# Harper equation from the Peierls substitution

**Student:** A uniform magnetic field on a rectangular lattice should leave every cell equivalent. Why does the result contain a cosine that changes from column to column?

**Lecturer:** The vector potential changes from column to column, although the field doesn't. Let me state the premises first, so that you can attack them one by one.

1. The lattice is infinite, with sites at $(x,y)=(ma,nb)$ for integers $m,n$. Without a field there is one band
$$\varepsilon(\mathbf k)=-2t_x\cos(k_xa)-2t_y\cos(k_yb),\qquad t_x,t_y>0.$$
2. The electron has charge $-e$ with $e>0$. Spin is left out.
3. The field $B$ points along $+z$, and $\mathbf A=(0,Bx)$. Indeed $\partial_xA_y-\partial_yA_x=B$.
4. Peierls substitution: the Hamiltonian in the field is $\varepsilon(\mathbf k)$ with $\hbar\mathbf k$ replaced by the operator $\mathbf p+e\mathbf A$, where $\mathbf p=-i\hbar\nabla$. It acts on the site amplitudes $\psi_{m,n}=\psi(ma,nb)$.

## From the substitution to a lattice equation

**Student:** Premise 4 puts operators inside a cosine. The components of $\mathbf p+e\mathbf A$ don't commute. Which order do you choose?

**Lecturer:** No choice arises here. Each cosine contains one component, and a function of a single operator has no ordering problem. Writing the cosines as exponentials gives
$$H=-t_x\left(T_x+T_x^\dagger\right)-t_y\left(T_y+T_y^\dagger\right),$$
$$T_x=e^{ip_xa/\hbar},\qquad T_y=e^{i(p_y+eBx)b/\hbar}.$$

**Student:** And what does $T_y$ do to an amplitude?

**Lecturer:** The operators $x$ and $p_y$ commute, so the exponential factorises:
$$T_y=e^{ieBxb/\hbar}\,e^{ip_yb/\hbar}=e^{ieBxb/\hbar}\,e^{b\,\partial_y}.$$
The factor $e^{b\,\partial_y}$ is the Taylor series for a shift, $f(y)\to f(y+b)$. At $x=ma$ the phase is
$$\frac{eBmab}{\hbar}=2\pi\alpha m,\qquad \alpha=\frac{eBab}{h}.$$
Therefore
$$(T_x\psi)_{m,n}=\psi_{m+1,n},\qquad (T_y\psi)_{m,n}=e^{2\pi i\alpha m}\psi_{m,n+1}.$$
The adjoints shift backwards:
$$(T_x^\dagger\psi)_{m,n}=\psi_{m-1,n},\qquad (T_y^\dagger\psi)_{m,n}=e^{-2\pi i\alpha m}\psi_{m,n-1}.$$
These shifts connect sites to sites, so $H\psi=E\psi$ closes on the lattice:
$$-t_x(\psi_{m+1,n}+\psi_{m-1,n})-t_y\left(e^{2\pi i\alpha m}\psi_{m,n+1}+e^{-2\pi i\alpha m}\psi_{m,n-1}\right)=E\psi_{m,n}.\tag{1}$$

**Student:** The phases come from a gauge I could have chosen differently. How do I know that the energies don't depend on it?

**Lecturer:** Replace $\mathbf A$ by $\mathbf A+\nabla\chi$. The product rule gives
$$(\mathbf p+e\mathbf A+e\nabla\chi)\,e^{-ie\chi/\hbar}=e^{-ie\chi/\hbar}\,(\mathbf p+e\mathbf A).$$
The new kinetic momentum is a unitary transform of the old one. The same holds for exponentials of its components, hence for $H$. A unitary transform preserves the spectrum.

**Student:** Then there should be something in (1) that no gauge can remove.

**Lecturer:** There is. Apply the two hops in either order:
$$(T_xT_y\psi)_{m,n}=e^{2\pi i\alpha(m+1)}\psi_{m+1,n+1},\qquad (T_yT_x\psi)_{m,n}=e^{2\pi i\alpha m}\psi_{m+1,n+1}.$$
So
$$T_xT_y=e^{2\pi i\alpha}\,T_yT_x.$$
A unitary transform leaves this relation unchanged. The number $\alpha$ is the flux $Bab$ through one cell divided by $h/e$.

## Separating the two directions

**Student:** Equation (1) still has two indices. Why may I insert a plane wave in $n$?

**Lecturer:** The coefficients in (1) don't depend on $n$. Hence $H$ commutes with the shift $n\to n+1$, and eigenstates can be labelled by the eigenvalue $e^{ik_yb}$ of that shift. This means $\psi_{m,n}=e^{ik_ynb}g_m$. Insert it into (1) and divide by $e^{ik_ynb}$. The $t_y$ term becomes
$$-t_y\left(e^{i(2\pi\alpha m+k_yb)}+e^{-i(2\pi\alpha m+k_yb)}\right)g_m=-2t_y\cos(2\pi\alpha m+k_yb)\,g_m.$$
The result is the Harper equation:
$$\boxed{-t_x(g_{m+1}+g_{m-1})-2t_y\cos(2\pi\alpha m+k_yb)\,g_m=E\,g_m}\tag{2}$$

**Student:** Would a positive charge change it?

**Lecturer:** It would replace $\mathbf p+e\mathbf A$ by $\mathbf p-e\mathbf A$, and so $\alpha$ by $-\alpha$ in (2). We'll see shortly that the spectrum stays the same.

**Student:** My first objection stands. The cells are equivalent, yet (2) isn't invariant under $m\to m+1$.

**Lecturer:** The equivalence is expressed by magnetic translations, which combine a shift with a phase:
$$(M_x\psi)_{m,n}=e^{2\pi i\alpha n}\psi_{m+1,n},\qquad (M_y\psi)_{m,n}=\psi_{m,n+1}.$$
Check $M_x$ against $T_y$. Both $M_xT_y\psi$ and $T_yM_x\psi$ have the value $e^{2\pi i\alpha(m+n+1)}\psi_{m+1,n+1}$ at site $(m,n)$. The phase in $M_x$ doesn't depend on $m$, so $M_x$ also commutes with $T_x$. Since $M_x$ is unitary, it commutes with the adjoints too, and hence with $H$.

**Student:** So I can label states by the eigenvalues of $M_x$ and $M_y$ together?

**Lecturer:** Compare the orders first:
$$M_yM_x=e^{2\pi i\alpha}M_xM_y.$$
For non-integer $\alpha$ they don't commute, so they have no complete common set of eigenstates. Now let $\alpha=p/q$ with $p,q$ coprime integers and $q\geq1$. Then $M_x^q$ carries the phase $e^{2\pi ipn}=1$. It is the plain shift by $q$ columns, and it commutes with $M_y$. That gives a Bloch theorem with a cell $q$ columns wide.

## Why there are $q$ subbands

**Student:** Show me the matrix.

**Lecturer:** For $\alpha=p/q$ the cosine in (2) has period $q$ in $m$. By Bloch's theorem,
$$g_m=e^{ik_xma}u_m,\qquad u_{m+q}=u_m.$$
Equation (2) becomes
$$-t_x\left(e^{ik_xa}u_{m+1}+e^{-ik_xa}u_{m-1}\right)-2t_y\cos\left(\frac{2\pi pm}{q}+k_yb\right)u_m=E\,u_m.\tag{3}$$
This is the eigenvalue problem of a Hermitian $q\times q$ matrix $H(\mathbf k)$. It has $q$ real eigenvalues at each $\mathbf k$, and they vary continuously with $\mathbf k$.

**Student:** That gives $q$ energies at each $\mathbf k$. Their ranges could overlap and merge. Why call them separate subbands?

**Lecturer:** We need to know how the determinant depends on $\mathbf k$. The claim is
$$\det\left[H(\mathbf k)-E\right]=Q(E)-2t_x^q\cos(qk_xa)-2t_y^q\cos(qk_yb),\tag{4}$$
where $Q$ is a real polynomial of degree $q$ that doesn't depend on $\mathbf k$.

Take $q\geq3$ and expand the determinant in permutations. A nonzero product moves each index by $0$ or $\pm1$ modulo $q$. Such a permutation consists of fixed points and swaps of neighbours, or it is one of the two full cyclic shifts. A swap contains $e^{ik_xa}e^{-ik_xa}=1$, so $k_x$ drops out. The cyclic shifts have sign $(-1)^{q-1}$ and contribute
$$(-1)^{q-1}(-t_x)^q\left(e^{iqk_xa}+e^{-iqk_xa}\right)=-2t_x^q\cos(qk_xa).$$

**Student:** The variable $k_yb$ sits in every diagonal element. I'd expect many harmonics from it.

**Lecturer:** Symmetry removes most of them. Put $\theta=k_yb$. Replacing $\theta$ by $\theta+2\pi p/q$ renames $m$ as $m+1$ around the ring, which leaves the determinant unchanged. Since $p$ and $q$ are coprime, repeated steps of this kind produce a shift by $2\pi/q$. Thus the harmonics $e^{ir\theta}$ that survive have $r$ divisible by $q$.

Each diagonal element contains $e^{\pm i\theta}$ to first order, so $|r|\leq q$. The terms $r=\pm q$ come from the product of all $q$ diagonal elements. The coefficient of $e^{iq\theta}$ is
$$(-t_y)^q\exp\left(\frac{2\pi ip}{q}\sum_{m=0}^{q-1}m\right)=(-1)^q(-1)^{p(q-1)}t_y^q=-t_y^q.$$

**Student:** Does that last sign hold for both parities of $q$?

**Lecturer:** For odd $q$, the first factor is $-1$ and the second is $+1$. For even $q$, coprimality makes $p$ odd, so the first factor is $+1$ and the second is $-1$. The coefficient of $e^{-iq\theta}$ is the complex conjugate, which is the same. Together they give $-2t_y^q\cos(qk_yb)$, and (4) follows for $q\geq3$.

For $q=1$ the determinant is $-E-2t_x\cos(k_xa)-2t_y\cos(k_yb)$, which has the form (4) with $Q=-E$. For $q=2$ both neighbours are the same site, and
$$\det\left[H(\mathbf k)-E\right]=E^2-4t_x^2\cos^2(k_xa)-4t_y^2\cos^2(k_yb).\tag{5}$$
The identity $2\cos^2u=1+\cos2u$ turns this into (4) with $Q=E^2-2t_x^2-2t_y^2$.

**Student:** How does (4) prevent overlap?

**Lecturer:** The allowed energies satisfy
$$Q(E)=c,\qquad c=2t_x^q\cos(qk_xa)+2t_y^q\cos(qk_yb).$$
As $\mathbf k$ varies, $c$ covers the interval $[-W,W]$ with $W=2(t_x^q+t_y^q)$. For each such $c$, all $q$ roots of $Q(E)=c$ are real, because they are eigenvalues of a Hermitian matrix.

Suppose $Q'(E_0)=0$ at an energy with $|Q(E_0)|<W$. Then $E_0$ is a root of multiplicity $\mu\geq2$ for $c_0=Q(E_0)$. Change $c_0$ slightly. To leading order, $(E-E_0)^\mu$ equals a nonzero real constant times $c-c_0$. For $\mu=2$ one sign of $c-c_0$ gives non-real roots. For $\mu\geq3$ either sign does. This contradicts the reality of the roots.

So $Q$ is strictly monotonic on each interval where $|Q|<W$. Each such interval is bounded, since $|Q|$ grows without limit, and $Q$ runs over it from one of the values $\pm W$ to the other. Every $c$ between $-W$ and $W$ therefore has one root in each interval. There are $q$ roots, hence $q$ intervals. With their end points, these are the $q$ subbands:
$$|Q(E)|\leq2(t_x^q+t_y^q).\tag{6}$$

**Student:** Must there be a gap between neighbours?

**Lecturer:** No. The argument excludes overlap of the interiors and permits a common edge. For $q=2$, (5) gives
$$E=\pm2\sqrt{t_x^2\cos^2(k_xa)+t_y^2\cos^2(k_yb)}.$$
The two subbands touch at $E=0$, where both cosines vanish. "Splits into $q$ subbands" therefore doesn't mean "has $q-1$ open gaps".

## Three symmetries of the spectrum

**Student:** I've been told that the spectrum is unchanged under $\alpha\to\alpha+1$, $\alpha\to-\alpha$ and $E\to-E$. Do these need rational $\alpha$?

**Lecturer:** They follow from (2) for any real $\alpha$. By "spectrum" I mean the energies collected over all $k_y$.

- **$\alpha\to\alpha+1$.** The argument of the cosine grows by $2\pi m$ with integer $m$. Equation (2) is unchanged at each $k_y$.
- **$\alpha\to-\alpha$.** Let $g_m$ solve (2), and set $f_m=g_{-m}$. The hopping term keeps its form, and the cosine becomes $\cos(-2\pi\alpha m+k_yb)$. So $f_m$ solves the equation for $-\alpha$ with the same $E$ and $k_y$.
- **$E\to-E$.** Set $f_m=(-1)^mg_m$ and replace $k_y$ by $k_y+\pi/b$. Neighbouring sites have opposite signs, so the hopping term is reversed. The cosine is reversed by the added $\pi$. Thus $f_m$ has energy $-E$.

**Student:** Why not state the last one at fixed $k_y$?

**Lecturer:** It would be false. Take $\alpha=0$ and $k_y=0$. The energies are $-2t_x\cos(k_xa)-2t_y$, which fill an interval centred at $-2t_y$, not at zero. The partner energies belong to $k_y=\pi/b$.

## A CuO$_2$ plane model at one third of a flux quantum

**Student:** Put numbers in, and let me see each band edge come out.

**Lecturer:** Take a one-band square-lattice model of a CuO$_2$ plane, with assumed hopping $t_x=t_y=t=$ 0.4 eV and assumed lattice constant $a=b=$ 0.38 nm. The energies below belong to this model. Choose $\alpha=1/3$. The definition of $\alpha$ gives the field
$$B=\frac{h}{3ea^2},$$
which is 9550 T.

For $q=3$ we need $Q(E)$. Let $c_m=\cos(2\pi m/3+\theta)$ for $m=0,1,2$. Then
$$\sum_mc_m=0,\qquad c_0c_1+c_1c_2+c_2c_0=-\frac34,\qquad c_0c_1c_2=\frac14\cos3\theta.$$
The product of the diagonal elements of $H-E$ is
$$-\prod_m(E+2tc_m)=-E^3+3t^2E-2t^3\cos3\theta.$$
The three swaps contribute $-t^2$ times the sum of the diagonal elements. That sum is $-3E$, so they add $3t^2E$. Comparison with (4) gives
$$Q(E)=-E^3+6t^2E.$$
With $\epsilon=E/t$, condition (6) reads $|\epsilon^3-6\epsilon|\leq4$. The edges solve two cubics, which factorise:
$$\epsilon^3-6\epsilon+4=(\epsilon-2)(\epsilon^2+2\epsilon-2)=0,\qquad \epsilon=2,\ -1\pm\sqrt3,$$
$$\epsilon^3-6\epsilon-4=(\epsilon+2)(\epsilon^2-2\epsilon-2)=0,\qquad \epsilon=-2,\ 1\pm\sqrt3.$$
In ascending order, the edges pair up into three subbands:

| Subband | Lower edge | Upper edge | Lower edge (eV) | Upper edge (eV) |
|---|---|---|---|---|
| 1 | $-(1+\sqrt3)t$ | $-2t$ | −1.09 | −0.800 |
| 2 | $-(\sqrt3-1)t$ | $(\sqrt3-1)t$ | −0.293 | 0.293 |
| 3 | $2t$ | $(1+\sqrt3)t$ | 0.800 | 1.09 |

Both gaps have width $(3-\sqrt3)t$, or 0.507 eV. The list is symmetric about zero, as $E\to-E$ requires.

Condition (6) selects the energies at which $Q(E)$ lies between $-W$ and $W$, with $W=4t^3$ here. The plot shows $Q(E)/t^3$ against $E/t$ for $\alpha=1/3$ and $t_x=t_y=t$, with the two bounds as horizontal lines. The curve crosses the strip between them three times, once for each subband, and its two turning points lie outside the strip, in the gaps.

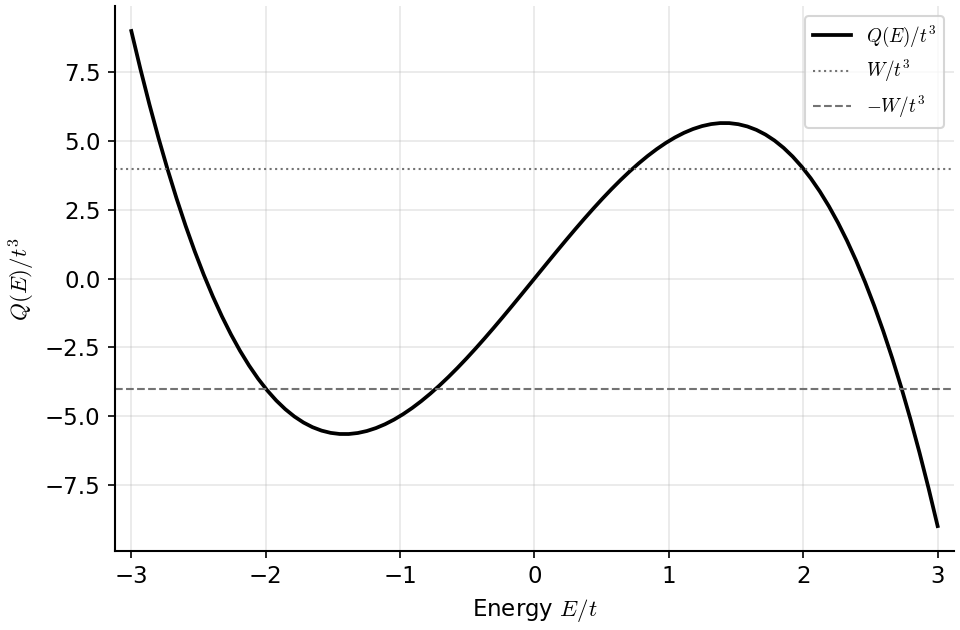

**Student:** What if I apply 50 T to the same model instead?

**Lecturer:** Then $\alpha=eBa^2/h$ is 0.00175. If this flux is written as a fraction $p/q$ with $p\geq1$, then $q\geq1/\alpha$. The band splits into at least 573 subbands, instead of the three at $\alpha=1/3$.